Iron solubility in boron-doped silicon: Fermi level and pairing

A silicon crystal has a lightly boron-doped layer, region 1, on a heavily boron-doped substrate, region 2. Their total boron densities are N₁ and N₂, with N₂ > N₁. Dissolved iron is shared between them with total densities C₁ and C₂. We derive the segregation coefficient k = C₂/C₁ and show that it is also the ratio of the two iron solubilities. At each line marked "Predict", write down your answer before reading on.

Premises

P1. The crystal is unstressed and at a uniform temperature T, and we write θ = k_B T. Iron and electrons are in equilibrium throughout, while the boron atoms stay on their lattice sites. Densities refer to the uniform, electrically neutral interior of each region.

P2. Dissolved iron takes three forms: neutral interstitial Fe⁰, positive interstitial Fe⁺ and the neutral pair FeB. Square brackets around these symbols denote densities. Each boron atom is a negative acceptor that can bind at most one Fe⁺. The density of unpaired boron is B.

P3. Iron and boron occupy a small fraction of the sites. Apart from pairing, they interact through the mean electrostatic potential φ alone. With q the elementary charge, φ adds qφ to the energy of an Fe⁺ ion and −qφ to that of an electron. Defect energies and band parameters are otherwise the same in both regions. Defect entropy comes from counting sites and internal states.

P4. Holes and electrons, with densities p and n, obey Boltzmann statistics:

p = N_V exp[−(E_F − E_V)/θ],   np = n_i².   (1)

Here E_F is the Fermi level, E_V the valence band edge, N_V the effective density of valence states and n_i the intrinsic carrier density.

Step 1. The cost of adding one defect

Place m identical defects on M sites, at most one per site. Each has energy ε and g states. The number of arrangements and the free energy are

W(m) = gᵐ M!/[m!(M − m)!],   F(m) = mε − θ ln W(m).

Predict: as the sites fill, does one more defect cost more free energy or less?

It costs more. Since W(m + 1)/W(m) = g(M − m)/(m + 1), the chemical potential μ = F(m + 1) − F(m) is

μ = ε + θ ln[(m + 1)/(g(M − m))],

which rises with m. For a macroscopic sample, replace m + 1 by m. Dividing both counts by the volume gives

μ = ε + θ ln[(density of defects)/(g × density of empty sites)].   (2)

For unpaired iron, P3 lets us take the density of empty sites as the full interstitial site density N_I. Let Fe⁰ and Fe⁺ have energies ε₀ and ε₊ at φ = 0, and g₀ and g₊ internal states. Then

μ₀ = ε₀ + θ ln([Fe⁰]/(g₀N_I)),   (3)

μ₊ = ε₊ + qφ + θ ln([Fe⁺]/(g₊N_I)).   (4)

Step 2. Crossing the junction

Predict: which density is equal in the two regions, that of Fe⁰, of Fe⁺ or of all iron?

Moving one neutral atom from region 1 to region 2 changes the free energy by the difference of μ₀ between them. At equilibrium the free energy is a minimum, so this difference vanishes. Equation (3) contains no φ, and ε₀, g₀ and N_I are common to both regions. Therefore

[Fe⁰]₁ = [Fe⁰]₂.   (5)

We will express the other two forms as multiples of this common density.

Step 3. Ionizing the iron

Predict: boron lowers the Fermi level relative to the band edges. Does that favor Fe⁰ or Fe⁺?

The reaction Fe⁰ ⇌ Fe⁺ + e⁻ hands an electron to a reservoir whose electrochemical potential is E_F. Equilibrium requires μ₀ = μ₊ + E_F. Insert (3) and (4) and solve for the ratio of densities:

[Fe⁺]/[Fe⁰] = (g₊/g₀) exp[(E_T − E_F)/θ],

where E_T = ε₀ − ε₊ − qφ defines the donor level of iron. Lowering E_F relative to this level favors Fe⁺.

Both E_T and E_V are electron energies containing −qφ, so their difference Δ = E_T − E_V is the same in both regions. Write E_T − E_F = Δ − (E_F − E_V) and use (1):

[Fe⁺]/[Fe⁰] = (g₊/g₀) exp(Δ/θ) × p/N_V = p/p_T,   (6)

p_T = (g₀/g₊) N_V exp(−Δ/θ).   (7)

Thus p_T is the hole density at which neutral and positive iron are equally abundant.

Equations (5) and (6) give [Fe⁺]₂/[Fe⁺]₁ = p₂/p₁. Because E_F is uniform, (1) turns this ratio into exp[q(φ₁ − φ₂)/θ]. The positive ions therefore collect in the region of lower electrostatic potential, in the same proportion as the holes.

Step 4. Binding Fe⁺ to boron

Let a bound ion have Z equivalent positions around its boron atom. In each it keeps its g₊ internal states, and its energy is lowered by the binding energy E_b.

Predict: will the pairing law contain the total boron density or the unpaired density?

Apply (2) with the boron atoms as the sites. An empty site is then an unpaired boron atom, so the density that enters is B. With Zg₊ states per site, the chemical potential of a bound ion is

μ_P = ε₊ − E_b + qφ + θ ln([FeB]/(Zg₊B)).

An ion can move between a free site and a neighboring bound one, so μ_P = μ₊. On equating this with (4), the terms ε₊ and qφ and the factor g₊ cancel:

[FeB] = K B [Fe⁺],   K = (Z/N_I) exp(E_b/θ).   (8)

The pairing constant K has the dimension of a volume, and KB is the number of pairs per free Fe⁺ ion.

Step 5. Adding the three forms

Predict: does the factor 1 + KB multiply all the unpaired iron, or a part of it?

By (8), it multiplies the positive part: [Fe⁺] + [FeB] = [Fe⁺](1 + KB). Use (6) and add the neutral iron:

C = [Fe⁰] f,   f = 1 + (p/p_T)(1 + KB).   (9)

Divide (9) for region 2 by (9) for region 1. The neutral density cancels by (5), which leaves the result under P1 to P4:

k = [1 + (p₂/p_T)(1 + KB₂)] / [1 + (p₁/p_T)(1 + KB₁)].   (10)

Step 6. Finding p and B

Boron conservation and charge neutrality in either region read

B = N − [FeB],   p + [Fe⁺] = n + B.

Eliminating B and using n = n_i²/p gives

p − n_i²/p = N − [Fe⁺] − [FeB].

Now add a fifth premise.

P5. Iron is a trace impurity, C ≪ N in each region, and its terms are dropped from these balances.

Then B = N and p² − Np − n_i² = 0, whose positive root is

p = N/2 + √(N²/4 + n_i²).   (11)

Equations (10) and (11) make k independent of the amount of iron. They also give k > 1 for N₂ > N₁, because p rises with N and f rises with both p and B.

Step 7. From segregation to solubility

Define the solubility S as the total dissolved iron density in equilibrium with a bulk silicide, taken to be boron-free FeSi₂. Take the chemical potential μ_Si of the dilute host to be that of pure silicon, and let P5 hold up to saturation.

Predict: does doping change the density of Fe⁰ at saturation?

It does not. Equilibrium with the silicide requires μ₀ + 2μ_Si to equal the free energy of one formula unit. This fixes μ₀ whatever the doping, and (3) then fixes [Fe⁰] at a value S₀ common to both regions. By (9),

S = S₀ f,   S₂/S₁ = f₂/f₁ = k.   (12)

The degree of saturation, C/S = [Fe⁰]/S₀, is consequently equal in the two regions. The substrate holds k times the iron density of the layer even when both are undersaturated.

Step 8. Separating the two effects

Let y = p/(p + p_T) be the positive fraction of the unpaired iron. Then f = (1 + p/p_T)(1 + yKB), and k splits into a Fermi-level factor and a pairing factor:

k = k_F k_P,

k_F = (1 + p₂/p_T)/(1 + p₁/p_T),

k_P = (1 + y₂KB₂)/(1 + y₁KB₁).   (13)

Predict: can k_F exceed p₂/p₁?

It cannot. Since 1/(1 + p₁/p_T) = 1 − y₁, we have k_F = (1 − y₁) + y₁p₂/p₁. This is a weighted mean of 1 and p₂/p₁, so it lies between them. Likewise, y₁B₁ < y₂B₂ and y₂ < 1 place k_P between 1 and 1 + KB₂. We call pairing weak when KB₂ < 1, so that pairs are fewer than free Fe⁺ ions even in the substrate.

Numerical illustration

Take 700 °C, so that T = 973.1 K and θ = 0.0839 eV. The boron densities are N₁ = 10¹⁵ cm⁻³ and N₂ = 10¹⁹ cm⁻³. The following parameters are assumed for a model of silicon at this temperature, and the results belong to that model:

N_V = 10²⁰ cm⁻³ and n_i = 10¹⁸ cm⁻³
Δ = 0.4 eV and g₀/g₊ = 1
Z = 4, N_I = 5 × 10²² cm⁻³ and E_b = 0.45 eV

Equation (7) gives p_T = 8.48 × 10¹⁷ cm⁻³, and (8) gives K = 1.71 × 10⁻²⁰ cm³. Hence KB₂ = 0.171, and pairing is weak.

Predict: the boron densities differ by a factor of 1.0 × 10⁴. Will k be of that order?

Equations (11) and (9) give the following values.

Layer: p₁ = 1.00 × 10¹⁸ cm⁻³, p₁/p_T = 1.18, KB₁ = 1.71 × 10⁻⁵, f₁ = 2.18
Substrate: p₂ = 1.01 × 10¹⁹ cm⁻³, p₂/p_T = 11.9, KB₂ = 0.171, f₂ = 14.9

Therefore

k = f₂/f₁ = 6.86.

This is far below the doping ratio. The layer has N₁ ≪ n_i, so its hole density is close to n_i, and p₂/p₁ is just 10.1. The factors in (13) are k_F = 5.92 and k_P = 1.16, so the Fermi level supplies the larger one. In the substrate, 6.7% of the dissolved iron is neutral, 79.7% is free Fe⁺ and 13.6% is paired.

The coefficient k stays close to 1 until N₂ approaches n_i, because only then does boron raise the hole density appreciably. The plot shows k, its two factors and p₂/p₁ as N₂ rises from N₁ to the substrate value above, with N₁ = 10¹⁵ cm⁻³, the temperature of 700 °C and the model parameters held fixed. The factor k_F remains below p₂/p₁ and supplies most of the rise, while k_P departs visibly from 1 only at the highest doping.

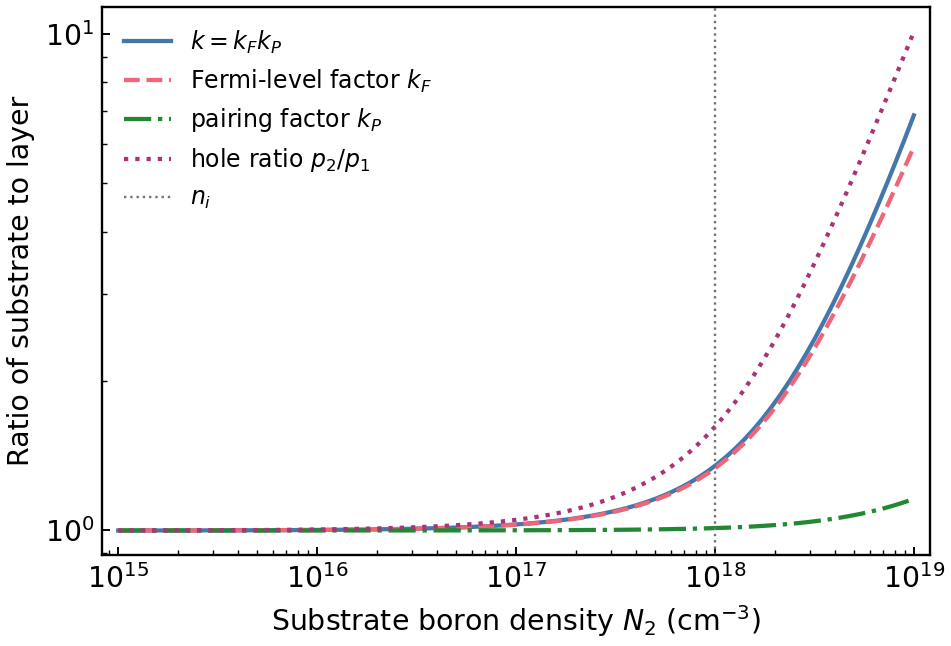

Finally, let the substrate be r = 100 times as thick as the layer, and treat the junction as having zero thickness. Start with a uniform iron density C_init = 10¹² cm⁻³, and let no iron enter, leave or precipitate. Conservation requires C₁ + rC₂ = (1 + r)C_init, and with C₂ = kC₁,

C₁ = C_init(1 + r)/(1 + rk) = 1.47 × 10¹¹ cm⁻³.

The substrate then holds C₂ = 1.01 × 10¹² cm⁻³, and both densities satisfy P5. At equilibrium the model substrate has removed 85% of the iron from the layer.